# Leakage penalty of a rough silicide interface

**1. On what is being averaged.** A NiSi layer lies in an n+ region whose junction is flat, at a depth $d$ = 60 nm below the original silicon surface. The lower face of the silicide lies at a depth $t$, measured from the same surface, and $t$ varies from place to place. The local spacing is $s=d-t$. Angle brackets denote averages over projected area. The mean spacing is $m=\langle s\rangle$, and the roughness $\sigma$ is the root-mean-square deviation, $\sigma^2=\langle(s-m)^2\rangle$.

The model has three premises. First, each patch of the interface leaks according to its own spacing, with a current per projected area

$$j(s)=J_s\,e^{-s/\lambda}. \tag{1}$$

Second, $J_s$ and $\lambda$ are positive constants that do not depend on the roughness. Third, the patches conduct in parallel at one bias and one temperature, so the leakage of the whole interface is $J=\langle j\rangle$. Where a distribution of spacings reaches $s\le0$, equation (1) is at first continued there as a formula; comment 9 replaces that continuation by a bounded law.

The numerical example takes an assumed mean silicide depth of 30 nm, an assumed decay length $\lambda$ = 3 nm and an assumed roughness $\sigma$ = 6 nm. Then $m$ = 30 nm, and the ratio $x=\sigma/\lambda$ is 2. All numbers below belong to this model and are not properties of NiSi.

**2. On "equivalent to losing spacing".** Define the penalty $P$ as the leakage of the rough interface divided by that of a flat one with the same mean spacing, and define the lost spacing $\Delta$ from it:

$$P=\frac{J}{J_s e^{-m/\lambda}}=\left\langle e^{-(s-m)/\lambda}\right\rangle,\qquad \Delta=\lambda\ln P. \tag{2}$$

Then $J=J_s e^{-(m-\Delta)/\lambda}$, so a flat interface at spacing $m-\Delta$ leaks as much as the rough one. For any $w\neq0$ we have $e^{-w}>1-w$. Putting $w=(s-m)/\lambda$, whose average vanishes, gives $P>1$ and $\Delta>0$ whenever $\sigma>0$. The thin patches add more current than the thick patches save.

The general statement, derived in comment 8, is that a Gaussian spacing gives

$$J_G=J_s\exp\left(-\frac{m}{\lambda}+\frac{\sigma^2}{2\lambda^2}\right),\qquad P_G=e^{x^2/2},\qquad \Delta_G=\frac{\sigma^2}{2\lambda}. \tag{3}$$

**3. On the smallest interface that pays a penalty.** A single spacing has no variance, so at least two are needed. Give half the area the spacing $m-\sigma$ and the other half $m+\sigma$, with $\sigma<m$. The mean is $m$ and the deviation is $\sigma$. Equation (2) has two terms:

$$P_2=\tfrac12\left(e^{x}+e^{-x}\right)=\cosh x,\qquad \Delta_2=\lambda\ln\cosh x. \tag{4}$$

Since $\ln\cosh x=x^2/2-x^4/12+\dots$ for small $x$,

$$\Delta_2=\frac{\sigma^2}{2\lambda}-\frac{\sigma^4}{12\lambda^3}+\dots$$

Two patches thus reproduce the Gaussian loss, including its factor $1/2$, as their leading term. The coefficient of $x^{2n}$ is $1/(2n)!$ in $\cosh x$ and $1/(2^n n!)$ in $e^{x^2/2}$. Because $(2n)!>2^n n!$ for $n\ge2$, it follows that $P_2<P_G$ for every $x>0$.

In the example the two spacings are 24 nm and 36 nm. They give $P_2$ = 3.76 and $\Delta_2$ = 3.98 nm, against $P_G$ = 7.39 and $\Delta_G$ = 6 nm.

**4. On whether the roughness fixes the leakage.** For any finite set of spacings, expand the exponential in (2) in powers of $1/\lambda$ and take the logarithm. With the third central moment $\mu_3=\langle(s-m)^3\rangle$,

$$\Delta=\frac{\sigma^2}{2\lambda}-\frac{\mu_3}{6\lambda^2}+O(\lambda^{-3}). \tag{5}$$

The first term is independent of the shape of the distribution, and the second depends on it. To see the effect, put one tenth of the area at $m-3\sigma$ and nine tenths at $m+\sigma/3$, with $3\sigma<m$. This spiked interface again has mean $m$ and deviation $\sigma$, but $\mu_3=-8\sigma^3/3$, so the second term in (5) is $+4\sigma^3/(9\lambda^2)$. Its penalty in closed form is

$$P_{\rm sp}=\tfrac1{10}e^{3x}+\tfrac9{10}e^{-x/3}.$$

The example gives $P_{\rm sp}$ = 40.8 and a loss of 11.1 nm, both above the Gaussian values. Interfaces with the same $m$ and $\sigma$ can therefore leak less or more than (3). The Gaussian shape is a premise of that equation, and (3) is neither an upper nor a lower bound over all shapes.

**5. On why no fixed, finite set of levels gives (3) for all $\lambda$.** Let a finite set of spacings have its smallest member $s_1$ on an area fraction $p_1>0$. The average in (2) is at least the contribution of that level and at most the value obtained by moving all the area to it:

$$p_1e^{(m-s_1)/\lambda}\le P\le e^{(m-s_1)/\lambda}.$$

Taking logarithms,

$$m-s_1+\lambda\ln p_1\le\Delta\le m-s_1. \tag{6}$$

As $\lambda\to0$ the loss tends to $m-s_1$, the height of the deepest protrusion above the mean, whereas $\sigma^2/(2\lambda)$ grows without limit. No fixed, finite set of levels can reproduce (3) for all $\lambda$. The upper bound holds for any distribution with a lowest spacing, so a model that does reproduce (3) for all $\lambda$ needs an unbounded amplitude.

**6. On the single mode that gives the result exactly.** Take a large set of contacts of equal area. In each, let the spacing contain one Fourier mode along a lateral coordinate $y$,

$$s(y)=m+a\cos ky+b\sin ky=m+A\cos(ky-\varphi),$$

with $A=\sqrt{a^2+b^2}$ and a contact width equal to a whole number of periods. Let $a$ and $b$ vary from contact to contact as independent Gaussian variables of mean zero and deviation $\sigma$. The brackets now include the average over contacts. At each $y$ the spacing is Gaussian, with variance $\sigma^2(\cos^2ky+\sin^2ky)=\sigma^2$.

The penalty of one contact is an average over the phase $\theta=ky-\varphi$. Odd powers of $\cos\theta$ average to zero, and $\cos^{2n}\theta$ averages to $(2n)!/[4^n(n!)^2]$. Hence

$$P_1(A)=\frac1{2\pi}\int_0^{2\pi}e^{-(A/\lambda)\cos\theta}\,d\theta=\sum_{n=0}^\infty\frac{1}{(n!)^2}\left(\frac{A}{2\lambda}\right)^{2n}=I_0(A/\lambda), \tag{7}$$

where $I_0$ is the modified Bessel function. The wavenumber $k$ has dropped out, because (1) depends on the local spacing and not on its slope.

Writing the Gaussian density of $(a,b)$ in polar coordinates gives the Rayleigh density of the amplitude. The substitution $w=A^2/(2\sigma^2)$ gives its even moments:

$$f(A)=\frac{A}{\sigma^2}e^{-A^2/(2\sigma^2)},\qquad \langle A^{2n}\rangle=(2\sigma^2)^n\,n!.$$

All terms of (7) are positive, so the series may be averaged term by term:

$$\langle P_1\rangle=\sum_{n=0}^\infty\frac{(2\sigma^2)^n\,n!}{(n!)^2(2\lambda)^{2n}}=\sum_{n=0}^\infty\frac1{n!}\left(\frac{x^2}{2}\right)^n=e^{x^2/2}. \tag{8}$$

One mode with two Gaussian coefficients gives (3) to all orders in $x$.

**7. On the mean contact and the median contact.** Equation (8) describes the contacts connected in parallel; a single contact follows (7). Integrating $f$ shows that the fraction of contacts with amplitude above $A$ is $e^{-A^2/(2\sigma^2)}$, so the median amplitude is $\sigma\sqrt{2\ln2}$. Since $I_0$ increases with its argument, the median penalty is $I_0(x\sqrt{2\ln2})$.

In the example the median amplitude is 7.06 nm and the median penalty is 2.95, below the mean of 7.39. Solving $I_0(A/\lambda)=P_G$ gives $A$ = 10.5 nm, an amplitude exceeded by 21.6 % of the contacts. Most contacts of this model leak less than the mean.

**8. On the two lengths $\sigma^2/(2\lambda)$ and $\sigma^2/\lambda$.** For any interface with a Gaussian distribution of spacings, whatever its lateral pattern, the area density is

$$g(s)=\frac{1}{\sigma\sqrt{2\pi}}\,e^{-(s-m)^2/(2\sigma^2)}.$$

Complete the square in the exponent of the product $g(s)j(s)$:

$$-\frac{(s-m)^2}{2\sigma^2}-\frac{s}{\lambda}=-\frac{(s-s_*)^2}{2\sigma^2}-\frac m\lambda+\frac{\sigma^2}{2\lambda^2},\qquad s_*=m-\frac{\sigma^2}{\lambda}. \tag{9}$$

The product is $J_G$ times a normalised Gaussian of deviation $\sigma$ centred on $s_*$. Integration over all $s$ proves (3).

The current is thus centred a distance $\sigma^2/\lambda$ below the mean spacing, twice the equivalent loss. At $s_*$ the local leakage exceeds $j(m)$ by the factor $e^{x^2}$, but the area density there is lower than $g(m)$ by the factor $e^{-x^2/2}$. The product of the two factors is $P_G$. The two patches of comment 3 show the same doubling at small $x$: their current-weighted mean spacing is $m-\sigma\tanh x$, whose leading shift is $\sigma^2/\lambda$.

Let $\Phi$ be the standard normal distribution function and $Q=1-\Phi$ its upper tail. Half the current flows where $s<s_*$, and that region covers the area fraction $Q(x)$. In the example the equivalent flat spacing is 24 nm, the current is centred on $s_*$ = 18 nm, and 2.28 % of the area carries half the leakage.

**9. On the condition attached to the formula.** The continuation of (1) assigns currents above $J_s$ to places where the silicide has passed the junction. Replace it by the premise that $j=J_s$ for $s\le0$. By (9) the region $s>0$ contributes $J_G\Phi(z)$, and the remaining area fraction is $Q(m/\sigma)$. The capped leakage is therefore

$$J_{\rm cap}=J_G\,\Phi(z)+J_s\,Q(m/\sigma),\qquad z=\frac{m-\sigma^2/\lambda}{\sigma}. \tag{10}$$

Its ratio to the Gaussian formula is

$$R=\frac{J_{\rm cap}}{J_G}=\Phi(z)+e^{m/\lambda-x^2/2}\,Q(m/\sigma).$$

The second term is positive, so $R>\Phi(z)$. The cap lowers the current at every negative spacing, so $R<1$. Together these give

$$0<1-R<Q(z). \tag{11}$$

Equation (3) therefore holds for the capped law, with an error below the fraction $Q(z)$ of $J_G$, when $m-\sigma^2/\lambda$ lies well above zero on the scale of $\sigma$. In the example $z$ = 3, the bound is 0.135 %, and $1-R$ is 0.0495 %.

A large $m/\sigma$ does not suffice. At fixed $m/\sigma$, the ratio $J_G/J_s=\exp(-xm/\sigma+x^2/2)$ grows without limit with $x$, while $J_{\rm cap}$ cannot exceed $J_s$. The formula passes that ceiling at $\sigma=\sqrt{2m\lambda}$, which is 13.4 nm for the assumed $m$ and $\lambda$.

The bound (11) rests on the height of the cap. If the penetrated area carries some other current density $J_p$, the second term of (10) becomes $J_pQ(m/\sigma)$. In the example that term equals $J_G$ when $J_p/J_s$ = 1170.

**10. On the comparison in numbers.** The table keeps $m$ and $\lambda$ fixed and uses five assumed values of the roughness. The Gaussian columns are also the results of the single mode.

| $\sigma$ (nm) | $P_2$ | $P_G$ | $\Delta_2$ (nm) | $\Delta_G$ (nm) | $z$ | $R$ |
|---|---|---|---|---|---|---|
| 1.5 | 1.13 | 1.13 | 0.360 | 0.375 | 19.50 | 1.0000 |
| 3 | 1.54 | 1.65 | 1.30 | 1.50 | 9.00 | 1.0000 |
| 6 | 3.76 | 7.39 | 3.98 | 6 | 3.00 | 0.9995 |
| 9 | 10.1 | 90.0 | 6.93 | 13.5 | 0.33 | 0.7355 |
| 12 | 27.3 | 2980 | 9.92 | 24 | -1.50 | 0.1127 |

In the first row the two patches give 96.1 % of the Gaussian loss, and in the last row 41.3 %. In the fourth row the mean spacing is still more than three deviations from zero and the penetrated area is 0.043 %, yet $z$ is below one and (3) exceeds the capped leakage by 36 %. In the last row the centre $s_*$ of the continued current lies beyond the junction.

The plot below shows the lost spacing against the roughness at $m$ = 30 nm and $\lambda$ = 3 nm, up to $\sigma=m/3$, where the spikes of comment 4 reach the junction. All curves start as $\sigma^2/(2\lambda)$, but the spiked interface then loses more than the Gaussian one and the two patches lose less. The loss under the capped law, $\lambda\ln(RP_G)$, follows (3) closely until $z$ approaches zero, at $\sigma$ = 9.49 nm, and falls visibly below it there.

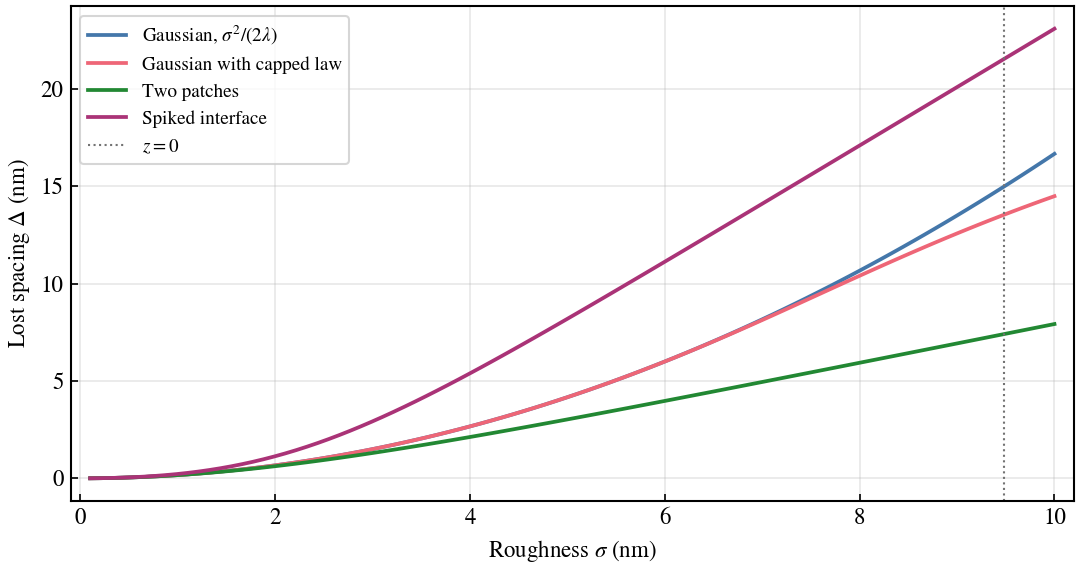

**11. On the silicide depth budget.** By (3), a rough interface leaks as much as a flat one at spacing $m$ if its own mean spacing is $m+\sigma^2/(2\lambda)$. With the junction fixed at 60 nm and the roughness at 6 nm, the mean silicide depth must fall from 30 nm to 24 nm. This raises $z$ to 4, so the bound (11) tightens. The required reduction is quadratic in the roughness: halving $\sigma$ returns three quarters of it.

Thinning the silicide at fixed $\sigma$ lowers $J_G$ but leaves the factor $P_G$ unchanged, since $P_G$ does not contain $m$. To keep that factor at or below a chosen value $P_{\max}>1$, the roughness must satisfy

$$\sigma\le\lambda\sqrt{2\ln P_{\max}}.$$

For an allowed doubling of the leakage the model's limit is 3.53 nm, at which $z$ = 7.32 and the condition of comment 9 is met.